# Why does two-magnon scattering stop when M is within 45° of the film normal?

**Question.** I am planning an out-of-plane angular resonance scan on a Permalloy film: fixed microwave frequency, field direction turned from the film plane to the normal. I was told that the two-magnon contribution to the linewidth disappears once the magnetisation lies within 45° of the normal, because a dipolar term in the magnon dispersion goes as $\cos 2\theta$. That term is quoted for wavevectors along the in-plane projection of M. Why can't magnons with other directions, or with larger wavevectors, be degenerate with the uniform mode? And at which *field* angle does the cutoff sit?

---

**Answer.** The wavevector direction along the projection of M is the decisive one: every other direction adds a non-negative term to the squared frequency, and so does exchange at every wavevector. The derivation below shows this without expanding in $k$, and then converts the magnetisation angle into a field angle.

## Premises and conventions

- SI units, $\gamma>0$, and the precession equation $\partial_t\mathbf M=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm eff}$. Damping is left out of the magnon frequencies.
- The film has thickness $d$, normal $\hat z$, infinite lateral extent and saturation magnetisation $M_s$. It is ultrathin in this sense: the magnetisation is uniform across the thickness, and the precession equation is averaged over it.
- The energy contains the applied field, the dipolar interaction and exchange with stiffness $A>0$. There is no crystalline or interface anisotropy. The exchange length $\ell$ is defined by $A=\mu_0M_s^2\ell^2/2$.
- The static magnetisation has the direction $\mathbf m_0=\sin\theta\,\hat x+\cos\theta\,\hat z$ with $0\le\theta\le\pi/2$. Thus $\theta$ is measured from the normal, and $\hat x$ is the direction of the in-plane projection.
- The wavevector is $\mathbf k=k(\cos\varphi,\sin\varphi,0)$.
- Two-magnon scattering is the elastic transfer from the uniform mode to a mode with $\mathbf k\neq0$ by static defects, taken to second order in the coupling $V_{\mathbf k}$ (an angular frequency). Fermi's golden rule gives the rate

$$\Gamma=2\pi\sum_{\mathbf k\ne0}|V_{\mathbf k}|^2\,\delta(\omega_{\mathbf k}-\omega_0).$$

The delta function turns the problem into a question about the dispersion: is there a $\mathbf k\neq 0$ with $\omega_{\mathbf k}=\omega_0$?

## Step 1: the static state

The static demagnetising field is $-M_s\cos\theta\,\hat z$. In equilibrium the total static field is parallel to $\mathbf m_0$. Call its component along $\mathbf m_0$ $H_i$, so that

$$\mathbf H=H_i\,\mathbf m_0+M_s\cos\theta\,\hat z. \tag{1}$$

I use the reduced internal field $h=H_i/M_s$. Rotating the magnetisation uniformly towards $\hat y$ costs an energy with curvature proportional to $h$, so a stable state with nonzero resonance frequency has $h>0$.

## Step 2: the dipolar field of a magnon

Let the dynamic magnetisation be $\mathbf m\,e^{i\mathbf k\cdot\boldsymbol\rho}$ for $|z|<d/2$, and write the dipolar field as $-\nabla\psi$. The magnetic charges are a volume density $-i\mathbf k\cdot\mathbf m$ and surface densities $\pm m_z$ at $z=\pm d/2$. The potential of a charge sheet at $z'$ with this lateral variation is $e^{-k|z-z'|}/(2k)$ per unit density. Leaving out the common factor $e^{i\mathbf k\cdot\boldsymbol\rho}$,

$$\psi(z)=-\frac{i\mathbf k\cdot\mathbf m}{2k}\int_{-d/2}^{d/2}e^{-k|z-z'|}dz'+\frac{m_z}{2k}\left[e^{-k(d/2-z)}-e^{-k(d/2+z)}\right].$$

The first part is even in $z$, the second odd. This decides which parts survive the average over the thickness.

*In-plane field.* It is $-i\mathbf k\,\psi$, so the odd part drops out. The even part needs

$$\frac1{2kd}\int\!\!\int e^{-k|z-z'|}\,dz\,dz'=\frac{1}{k^2}\left[1-\frac{1-e^{-kd}}{kd}\right]\equiv\frac{s}{k^2}.$$

The averaged in-plane field is therefore $-s\,\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf m)$.

*Normal field.* Its average is $-[\psi(d/2)-\psi(-d/2)]/d$, so the even part drops out. The odd part gives $-m_z(1-e^{-kd})/(kd)=-(1-s)\,m_z$.

Both results contain the single function

$$s(k)=1-\frac{1-e^{-kd}}{kd},\qquad 0<s<1\ \text{ for }k>0,\qquad s=\frac{kd}{2}+O(k^2).\tag{2}$$

The bounds follow from $0<1-e^{-x}<x$ for $x>0$.

## Step 3: linearised precession

Take the transverse unit vectors $\mathbf e_1=\cos\theta\,\hat x-\sin\theta\,\hat z$ and $\mathbf e_2=\hat y$, for which $\mathbf e_1\times\mathbf e_2=\mathbf m_0$. Write $\mathbf M=M_s(\mathbf m_0+u_1\mathbf e_1+u_2\mathbf e_2)$ to first order. The exchange field is $M_s\ell^2\nabla^2(\mathbf M/M_s)$, which contributes $-M_s\ell^2k^2u_j$ along $\mathbf e_j$. Projecting the dipolar field on the same vectors gives

$$\dot u_1=-\gamma\mu_0M_s(K_{12}u_1+K_{22}u_2),\qquad \dot u_2=\gamma\mu_0M_s(K_{11}u_1+K_{12}u_2),$$

with $a=h+\ell^2k^2$ and

$$\begin{aligned}
K_{11}&=a+(1-s)\sin^2\theta+s\cos^2\theta\cos^2\varphi,\\
K_{22}&=a+s\sin^2\varphi,\\
K_{12}&=s\cos\theta\cos\varphi\sin\varphi .
\end{aligned}$$

For the time dependence $e^{-i\omega t}$, the reduced frequency $w=\omega/(\gamma\mu_0M_s)$ satisfies $w^2=K_{11}K_{22}-K_{12}^2$.

The origin of $\cos2\theta$ is already visible for $\varphi=0$. There $K_{12}=0$, $K_{22}=a$, and

$$K_{11}=a+\sin^2\theta+s(\cos^2\theta-\sin^2\theta).$$

A finite wavevector weakens the surface-charge stiffness by $s\sin^2\theta$ and adds a volume-charge stiffness $s\cos^2\theta$. The two changes cancel at $\theta=\pi/4$.

## Step 4: the dispersion for every direction

Now multiply out for general $\varphi$. The terms linear in $a$ contain

$$\cos^2\theta\cos^2\varphi+\sin^2\varphi=\cos^2\theta+\sin^2\theta\sin^2\varphi .$$

In the terms without $a$, the product $K_{11}K_{22}$ supplies $s^2\cos^2\theta\cos^2\varphi\sin^2\varphi$, which $K_{12}^2$ removes. What remains is

$$w^2=a^2+a\left[\sin^2\theta+s\left(\cos2\theta+\sin^2\theta\sin^2\varphi\right)\right]+s(1-s)\sin^2\theta\sin^2\varphi .\tag{3}$$

For $k\to0$, $s\to0$ and $a\to h$, so the uniform mode has

$$w_0^2=h\,(h+\sin^2\theta).\tag{4}$$

Subtracting (4) from (3) gives the central identity:

$$\boxed{\,w^2-w_0^2=\ell^2k^2\left(2h+\ell^2k^2+\sin^2\theta\right)+a\,s\cos2\theta+s\,(a+1-s)\sin^2\theta\sin^2\varphi\,}\tag{5}$$

## Step 5: no degenerate magnon for θ ≤ π/4

Let $0\le\theta\le\pi/4$ and $k>0$. In (5):

1. The exchange term is strictly positive, because $h>0$ and $\ell^2>0$.
2. The second term is non-negative, because $a>0$, $s>0$ and $\cos2\theta\ge0$.
3. The third term is non-negative, because $0<s<1$.

Hence $\omega_{\mathbf k}>\omega_0$ for **every** $\mathbf k\ne0$. Each term in the golden-rule sum is zero, and $\Gamma=0$. This covers all directions and all wavevectors within the premises, including the boundary $\theta=\pi/4$ itself.

## Step 6: degenerate magnons return for θ > π/4

With (2), the part of (5) linear in $k$ is

$$w^2-w_0^2=\frac{kd}{2}\left[h\cos2\theta+(1+h)\sin^2\theta\sin^2\varphi\right]+O(k^2).\tag{6}$$

Along the projection, $\varphi=0$, the bracket is $h\cos2\theta$, which is negative for $\theta>\pi/4$. The frequency therefore first falls below $\omega_0$ as $k$ grows from zero. At large $k$ the term $\ell^4k^4$ in (5) makes the difference positive. Since (5) is continuous in $k$, it crosses zero at some $k^*>0$: a degenerate magnon exists.

The same argument holds for each direction in which the bracket is negative, that is, for

$$\sin^2\varphi<\sin^2\varphi_c=\frac{-h\cos2\theta}{(1+h)\sin^2\theta}.\tag{7}$$

These directions form two opposite wedges of half-width $\varphi_c$ around the projection of M. The half-width goes to zero as $\theta\to\pi/4$ from above. Steps 5 and 6 together show that degenerate finite-$k$ magnons exist if and only if $\theta>\pi/4$.

The initial slope of $\omega$ along the projection follows from (6) and $\delta\omega=\gamma\mu_0M_s\,\delta(w^2)/(2w_0)$:

$$v=\left.\frac{\partial\omega}{\partial k}\right|_{k\to0,\,\varphi=0}=\frac{\gamma\mu_0M_s\,d}{4}\cos2\theta\,\sqrt{\frac{h}{h+\sin^2\theta}} .\tag{8}$$

It changes sign at the cutoff.

## Step 7: from magnetisation angle to field angle

In the scan you set the field angle $\theta_H$ from the normal, and the frequency fixes $w_0=\omega_0/(\gamma\mu_0M_s)$. Solving (4) for its positive root gives the internal field at resonance:

$$h(\theta)=-\frac{\sin^2\theta}{2}+\sqrt{\frac{\sin^4\theta}{4}+w_0^2}.\tag{9}$$

The components of (1) are $H\sin\theta_H=M_sh\sin\theta$ and $H\cos\theta_H=M_s(1+h)\cos\theta$. Hence

$$\tan\theta_H=\frac{h}{1+h}\tan\theta,\qquad \frac{H}{M_s}=\sqrt{h^2\sin^2\theta+(1+h)^2\cos^2\theta}.\tag{10}$$

At the cutoff $\tan\theta=1$, so

$$\boxed{\,\tan\theta_{H,c}=\frac{h_c}{1+h_c},\qquad h_c=\frac{\sqrt{1+(4w_0)^2}-1}{4}\,}\tag{11}$$

Since $h_c/(1+h_c)<1$, the critical field angle is smaller than the critical magnetisation angle: the field must be closer to the normal than M.

Equation (11) divides the scan into two parts if $\theta_H$ increases with $\theta$ at fixed frequency. Differentiating (4) at constant $w_0$ gives $h'=-h\sin2\theta/(2h+\sin^2\theta)$, so $h$ decreases with $\theta$. Then for $0<\theta<\pi/2$

$$\frac{d\ln\tan\theta_H}{d\theta}=\frac{2}{\sin2\theta}-\frac{\sin2\theta}{(1+h)(2h+\sin^2\theta)} .$$

With $S=\sin^2\theta$ this is positive if $2(1+h)(2h+S)>4S(1-S)$. The left side exceeds $4h+2S$, so it is sufficient that

$$4h\ge 2S-4S^2=\frac{1}{4}-4\left(S-\frac{1}{4}\right)^2 .$$

For $S\ge1/2$ the right side is not positive, and the condition holds. For $S<1/2$ the right side is at most $1/4$, while $h>h_c$. Thus $4h_c\ge1/4$ guarantees a monotonic relation, and every field direction with $\theta_H\le\theta_{H,c}$ then has $\Gamma=0$ at resonance.

## Numerical illustration: the angular scan

Take a model film in place of your Permalloy film, with assumed parameters $\mu_0M_s$ = 1 T, $g$ = 2.1, $\ell$ = 5 nm and $d$ = 4 nm. The microwave frequency is 10 GHz. The results belong to this model.

With $\gamma=g\mu_B/\hbar$, the reduced frequency is $w_0$ = 0.340. Equation (11) gives $h_c$ = 0.172, which satisfies $4h_c>1/4$, so the relation between $\theta_H$ and $\theta$ is monotonic. The cutoff lies at

$\theta_{H,c}$ = **8.36°** from the normal, with a resonance field $\mu_0H$ = 0.838 T.

The table follows from (7)–(10). The last column is the wavelength $\lambda^*=2\pi/k^*$ of a degenerate magnon along the projection of M, where $k^*$ is a numerical zero of (5) at $\varphi=0$.

| $\theta$ (°) | $\theta_H$ (°) | $\mu_0H$ (T) | slope $v$ (m/s) | $\varphi_c$ (°) | $\lambda^*$ (nm) |
|---|---|---|---|---|---|
| 30 | 6.32 | 1.08 | 64.4 | none | none |
| 45 | 8.36 | 0.838 | zero | none | none |
| 60 | 11.4 | 0.577 | −35.6 | 16.2 | 1210 |
| 75 | 20.4 | 0.307 | −52.1 | 17.7 | 944 |

So in this model scan, a field direction within 8.36° of the normal puts M within 45° of the normal at resonance, and the two-magnon rate is zero. Beyond that field angle, degenerate magnons are available around the projection of M.

Only the curves with $\theta$ above 45° dip below the uniform mode, and each rises through it again at its $k^*$. Plotted is the frequency difference $(\omega_{\mathbf k}-\omega_0)/2\pi$ from (5) for wavevectors along the projection of M, $\varphi=0$. The uniform mode is held at 10 GHz, with $h$ from (9) for each $\theta$, and the film has $\mu_0M_s$ = 1 T, $g$ = 2.1, $\ell$ = 5 nm and $d$ = 4 nm.

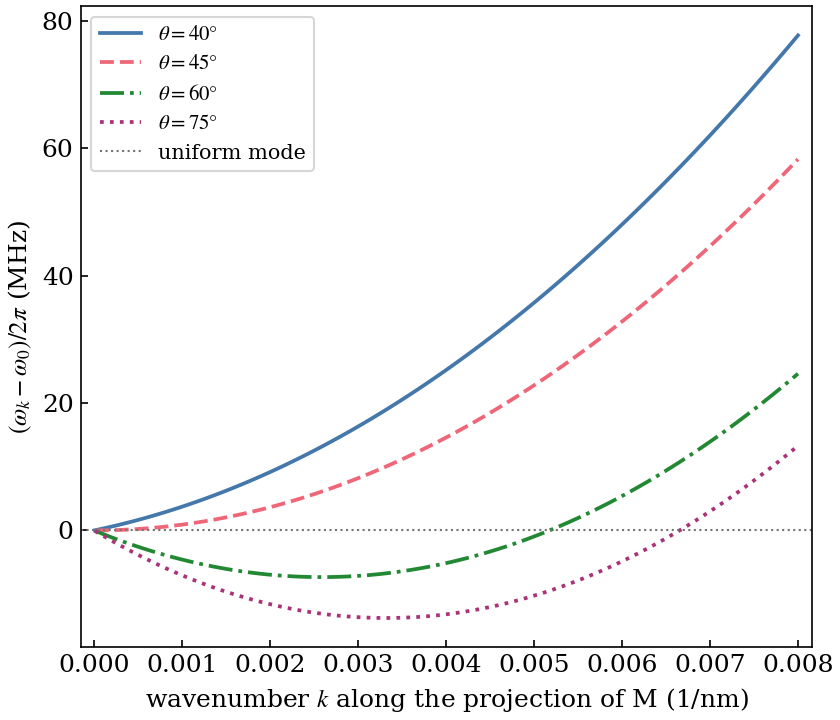

